# Purge time of an ammonia tail fed by the chamber walls

## Question

During nitride deposition, an NH₃ dose leaves molecules adsorbed on the chamber walls. The NH₃ valve then closes and a purge begins. The following model describes the chamber.

- The wall holds $N$ adsorbed NH₃ molecules. Each desorbs with the same first-order rate constant $k_d$.
- The gas has volume $V$, uniform temperature $T$ and uniform NH₃ number density $n$. The NH₃ partial pressure is $p=nk_BT$.
- The wall readsorbs NH₃ at the rate $Kn$ in molecules per time. The conductance $K$ is a volume per time and does not depend on $N$ or $n$.
- Purge flow and pump together remove NH₃ at the rate $Sn$. The removal rate $S$ is also a volume per time, referred to chamber conditions.
- No NH₃ enters during the purge, and none is consumed by reaction.

All of $k_d$, $K$, $S$, $V$ and $T$ are positive and constant in time. Neglect of gas storage means the limit $V\to0$ with the other parameters fixed. The tail pressure is $p_1$ when the late purge is first timed, and the next precursor may enter when the pressure has fallen to $p_r$, with $0<p_r<p_1$. The late purge time $t_p$ is the interval between these two pressures.

**(a)** From the particle balances of wall and gas, show that without gas storage

$$t_p=\frac{1}{k_{\rm slow}}\ln\frac{p_1}{p_r},\qquad k_{\rm slow}=\frac{k_dS}{S+K}.$$

[8 marks]

**(b)** Derive the same result by following single molecules through repeated desorption and readsorption, without solving a rate equation. [7 marks]

**(c)** State what each route assumes. [3 marks]

**(d)** A model chamber has an assumed $k_d$ of 5 s⁻¹ and an assumed $K$ of 0.45 m³ s⁻¹. Its operating data are $S$ = 0.05 m³ s⁻¹, $V$ = 0.001 m³, $T$ = 400 K, $p_1$ = 0.01 Pa and $p_r$ = 0.0001 Pa. Find $t_p$, the wall inventories at its start and end, and the change in $t_p$ when the gas volume is retained. Find also the effect of doubling $S$. [6 marks]

## Solution to (a): balances and their slow mode

**Step 1. Write the balances.** Desorption takes molecules from the wall and readsorption returns them. The gas gains the desorbed molecules and loses molecules to the wall and to removal:

$$\frac{dN}{dt}=-k_dN+Kn,$$

$$V\frac{dn}{dt}=k_dN-(K+S)n.$$

Adding the two equations gives

$$\frac{d}{dt}(N+Vn)=-Sn.$$

Readsorption cancels from this sum, because it moves molecules within the chamber. It affects the purge by lowering the gas density that a given wall inventory sustains. [2 marks]

**Step 2. Find the decay rates.** The equations are linear with constant coefficients. Insert $N=\hat N e^{-\lambda t}$ and $n=\hat n e^{-\lambda t}$:

$$(k_d-\lambda)\hat N=K\hat n,$$

$$(K+S-\lambda V)\hat n=k_d\hat N.$$

Neither amplitude can vanish alone, since $K$ and $k_d$ are positive. Multiplying the equations and dividing by $\hat N\hat n$ gives

$$(k_d-\lambda)(K+S-\lambda V)=k_dK.$$

Expansion turns this condition into

$$f(\lambda)=V\lambda^2-B\lambda+k_dS=0,\qquad B=K+S+k_dV.$$

Its discriminant is

$$D=B^2-4k_dSV=(K+S-k_dV)^2+4k_dKV>0.$$

There are therefore two distinct real roots. Their sum $B/V$ and product $k_dS/V$ are positive, so both roots are positive and both modes decay. The larger root is

$$\lambda_+=\frac{B+\sqrt D}{2V}.$$

Dividing the product of the roots by $\lambda_+$ gives the smaller one:

$$\lambda_-=\frac{2k_dS}{B+\sqrt D}.$$

This form has no vanishing denominator at $V=0$. [2 marks]

**Step 3. Remove gas storage.** As $V\to0$, both $B$ and $\sqrt D$ tend to $K+S$. Hence

$$\lambda_-\to\frac{k_dS}{S+K}=k_{\rm slow},\qquad V\lambda_+\to K+S.$$

The second limit shows that $\lambda_+$ grows without bound. The fast mode is the adjustment of the gas density to the wall inventory, and the slow mode is the depletion of that inventory. [1 mark]

**Step 4. Show that the fast mode leaves the tail.** Let the purge begin at $t=0$ with finite inventory $N_0$ and finite pressure $p_0$. The pressure is

$$p(t)=P_-e^{-\lambda_-t}+P_+e^{-\lambda_+t}.$$

The initial value gives $P_-+P_+=p_0$, and the initial slope gives $-\lambda_-P_--\lambda_+P_+=p'(0)$. Eliminating $P_-$ yields

$$P_+=-\frac{p'(0)+\lambda_-p_0}{\lambda_+-\lambda_-}.$$

The gas balance supplies the slope:

$$Vp'(0)=k_BTk_dN_0-(K+S)p_0.$$

Multiply the numerator and denominator of $P_+$ by $V$ and let $V\to0$:

$$P_+\to p_0-\frac{k_BTk_dN_0}{K+S}.$$

This amplitude is finite, whereas $e^{-\lambda_+t}\to0$ at each fixed $t>0$. The fast contribution to the pressure therefore vanishes at each fixed positive time, and the slow exponential remains. [1 mark]

**Step 5. Connect pressure and inventory.** In the slow mode, the second amplitude equation gives

$$\frac{\hat n}{\hat N}=\frac{k_d}{K+S-\lambda_-V}\to\frac{k_d}{S+K}.$$

The tail pressure is consequently

$$p=\frac{k_BTk_d}{S+K}N.$$

The prefactor is constant in time, so a given fractional fall in pressure is the same fractional fall in wall inventory. [1 mark]

**Step 6. Solve for the time.** Let $\tau$ be the time since the reading $p_1$. Then

$$p(\tau)=p_1e^{-k_{\rm slow}\tau}.$$

Setting $p(t_p)=p_r$ and taking the natural logarithm gives

$$t_p=\frac{1}{k_{\rm slow}}\ln\frac{p_1}{p_r}=\frac{S+K}{k_dS}\ln\frac{p_1}{p_r}.$$

This is the required result. [1 mark]

## Solution to (b): histories of single molecules

**Step 1. Find how one flight ends.** Follow a molecule that has just desorbed. In the uniform gas of volume $V$ there are $Vn$ molecules. The readsorption rate per gas molecule is therefore $Kn/(Vn)=K/V$, and the removal rate per gas molecule is $S/V$. The probability that the molecule is still in the gas after a flight time $u$ is $e^{-(K+S)u/V}$. The probability $r$ that the flight ends on the wall is

$$r=\int_0^\infty\frac KV e^{-(K+S)u/V}\,du=\frac{K}{S+K}.$$

The probability of removal is the complement:

$$1-r=\frac{S}{S+K}.$$

The volume has cancelled from both probabilities. The mean flight time is $V/(K+S)$, which tends to zero in the limit without storage. A flight then takes no time, but it still ends in one of the two ways with these probabilities. [2 marks]

**Step 2. Count desorption events.** Start the clock $\tau$ with a molecule on the wall. First suppose that each desorption is followed by immediate return. The molecule then spends the whole interval on the wall and desorbs at the constant rate $k_d$. The number $m$ of desorptions up to time $\tau$ is therefore Poisson distributed with mean $k_d\tau$:

$$P_m(\tau)=e^{-k_d\tau}\frac{(k_d\tau)^m}{m!}.$$

Now restore the possibility of removal. A history with $m$ desorptions leaves the molecule in the chamber if all $m$ flights end on the wall. The flights have independent outcomes, so this has probability $r^m$. [2 marks]

**Step 3. Sum over all histories.** The probability that the molecule is still on the wall at $\tau$ is

$$Q(\tau)=\sum_{m=0}^{\infty}e^{-k_d\tau}\frac{(k_d\tau)^m}{m!}r^m.$$

The sum is the power series of $e^{rk_d\tau}$. Thus

$$Q(\tau)=e^{-k_d\tau}e^{rk_d\tau}=e^{-(1-r)k_d\tau}.$$

Inserting the removal probability gives

$$Q(\tau)=\exp\left(-\frac{k_dS}{S+K}\tau\right)=e^{-k_{\rm slow}\tau}.$$

If $N_1$ molecules are on the wall at $\tau=0$, the mean inventory is $N(\tau)=N_1Q(\tau)$. The factor $S/(S+K)$ is thus the fraction of desorption events that lead to removal. [1 mark]

**Step 4. Obtain the pressure from the removal flow.** Desorption events occur at the mean rate $k_dN$, and a fraction $1-r$ of them ends in removal. Since flights take no time, molecules leave the chamber at the rate $(1-r)k_dN=k_{\rm slow}N$. By the definition of $S$, this flow is also $Sp/(k_BT)$. Equating the two expressions gives

$$p=\frac{k_BTk_{\rm slow}}{S}N=\frac{k_BTk_d}{S+K}N.$$

The pressure is proportional to the inventory, so

$$\frac{p(\tau)}{p_1}=\frac{N(\tau)}{N_1}=e^{-k_{\rm slow}\tau}.$$

At $\tau=t_p$ the left side is $p_r/p_1$. Taking the logarithm gives

$$t_p=\frac{1}{k_{\rm slow}}\ln\frac{p_1}{p_r}.$$

[1 mark]

**Step 5. Check the rate through the mean residence time.** A molecule makes exactly $j$ wall visits, counting the one in progress at $\tau=0$, with probability $(1-r)r^{j-1}$. The mean number of visits is

$$\sum_{j=1}^{\infty}j(1-r)r^{j-1}=\frac{1}{1-r}=\frac{S+K}{S}.$$

Each visit has mean remaining or full duration $1/k_d$, because first-order desorption has no memory. The durations are independent of the outcomes of the flights, so the mean residence time is the product

$$\frac{S+K}{S}\,\frac1{k_d}=\frac1{k_{\rm slow}}.$$

This agrees with the mean time $\int_0^\infty Q\,d\tau$ of the exponential law. [1 mark]

## Solution to (c): what each route assumes

Both routes use one desorption rate constant for all adsorbed NH₃, constant $K$, $S$ and $T$, no NH₃ source and no consumption by reaction. Both identify the removal flow with $Sp/(k_BT)$. [1 mark]

**The balance route** treats $N$ and $n$ as continuous quantities. It assumes a uniform gas at each instant while $V$ is finite, and finite $N_0$ and $p_0$ as $V$ tends to zero. It does not require the gas density to follow the wall inventory from the outset. That relation emerges in the limit, when the fast rate diverges. [1 mark]

**The molecular route** assumes memoryless desorption and independent flight outcomes with a fixed return probability $r$. It takes the flight time to be zero before the histories are summed. The uniform gas enters through the calculation of $r$. Once $r$ is known, the distribution of flight times has no further part in the derivation. The resulting $N(\tau)$ is a mean over histories. [1 mark]

The routes therefore differ in how they treat storage. The first solves the problem with storage and then takes the limit. The second removes the flight time at the start and sums over discrete events.

## Solution to (d): evaluation for the model chamber

**Purge time.** The slow rate is

$$k_{\rm slow}=\frac{k_dS}{S+K},$$

which gives 0.500 s⁻¹. The required pressure ratio $p_1/p_r$ is 100, and hence $t_p$ is 9.21 s.

Using $k_d$ in place of $k_{\rm slow}$ would give 0.921 s. That value omits readsorption and is too short by the factor $(S+K)/S$, which is 10 here. The same factor is the mean number of wall visits per molecule found in (b). [2 marks]

**Wall inventories.** Rearranging the pressure relation gives

$$N=\frac{(S+K)p}{k_dk_BT}.$$

The inventory is 1.81 × 10¹⁷ molecules at $p_1$ and 1.81 × 10¹⁵ molecules at $p_r$. [1 mark]

**Retained gas volume.** Insert $k_{\rm slow}$ into the quadratic from (a). The terms $-(K+S)k_{\rm slow}$ and $k_dS$ cancel, which leaves

$$f(k_{\rm slow})=-Vk_{\rm slow}(k_d-k_{\rm slow})<0.$$

The parabola opens upwards, so it is negative between its roots. Therefore $\lambda_-<k_{\rm slow}<\lambda_+$, and gas storage lengthens the tail.

For the first-order change, write $\lambda_-=k_{\rm slow}+V\delta$ and collect the terms linear in $V$ in $f(\lambda_-)=0$:

$$k_{\rm slow}^2-k_dk_{\rm slow}-(S+K)\delta=0.$$

Since $k_d-k_{\rm slow}=k_dK/(S+K)$, this gives

$$\lambda_-=k_{\rm slow}\left[1-\frac{k_dKV}{(S+K)^2}\right]+O(V^2).$$

The fractional reduction of the rate to first order is 0.900 percent. With the full root $\lambda_-$, and with $p_1$ read after the fast mode has decayed, the purge time is 9.29 s. This is 0.901 percent longer than the result without storage. [2 marks]

**Doubled removal rate.** Write the purge time as

$$t_p=\frac1{k_d}\left(1+\frac KS\right)\ln\frac{p_1}{p_r}.$$

Doubling $S$ halves the term $K/S$ and leaves the term 1 unchanged. At the same pressure ratio, and with $k_d$ and $K$ unchanged, the purge time becomes 5.07 s. It is more than half the original time because the desorption step itself is not accelerated. As $S\to\infty$, the time tends to $k_d^{-1}\ln(p_1/p_r)$, which is the value without readsorption found above. [1 mark]

The removal rate $S$ is varied in the plot of $t_p$ without gas storage, with $k_d$ = 5 s⁻¹, $K$ = 0.45 m³ s⁻¹ and $p_1/p_r$ = 100 held fixed. Well below $S=K$ the purge time follows the term $K/S$ and falls almost as $1/S$, while well above it the curve flattens towards the value without readsorption. At $S=K$ the two contributions are equal, and $t_p$ is twice that limiting value.

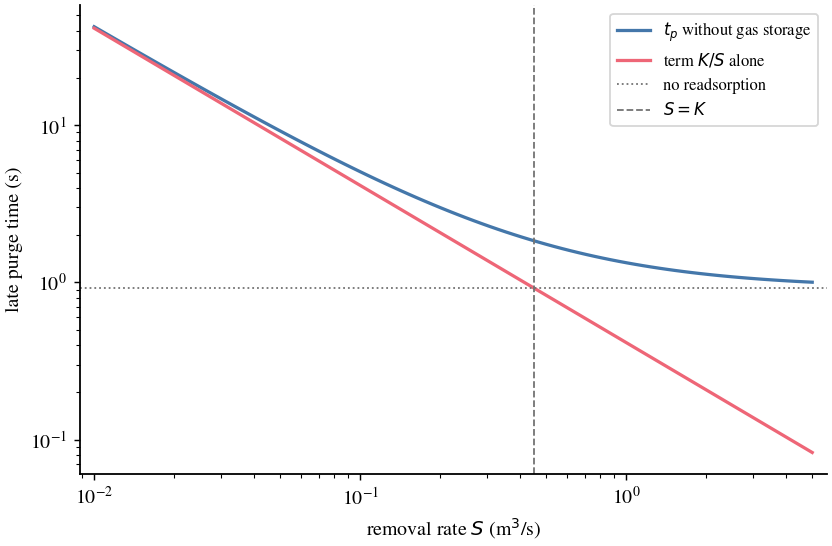

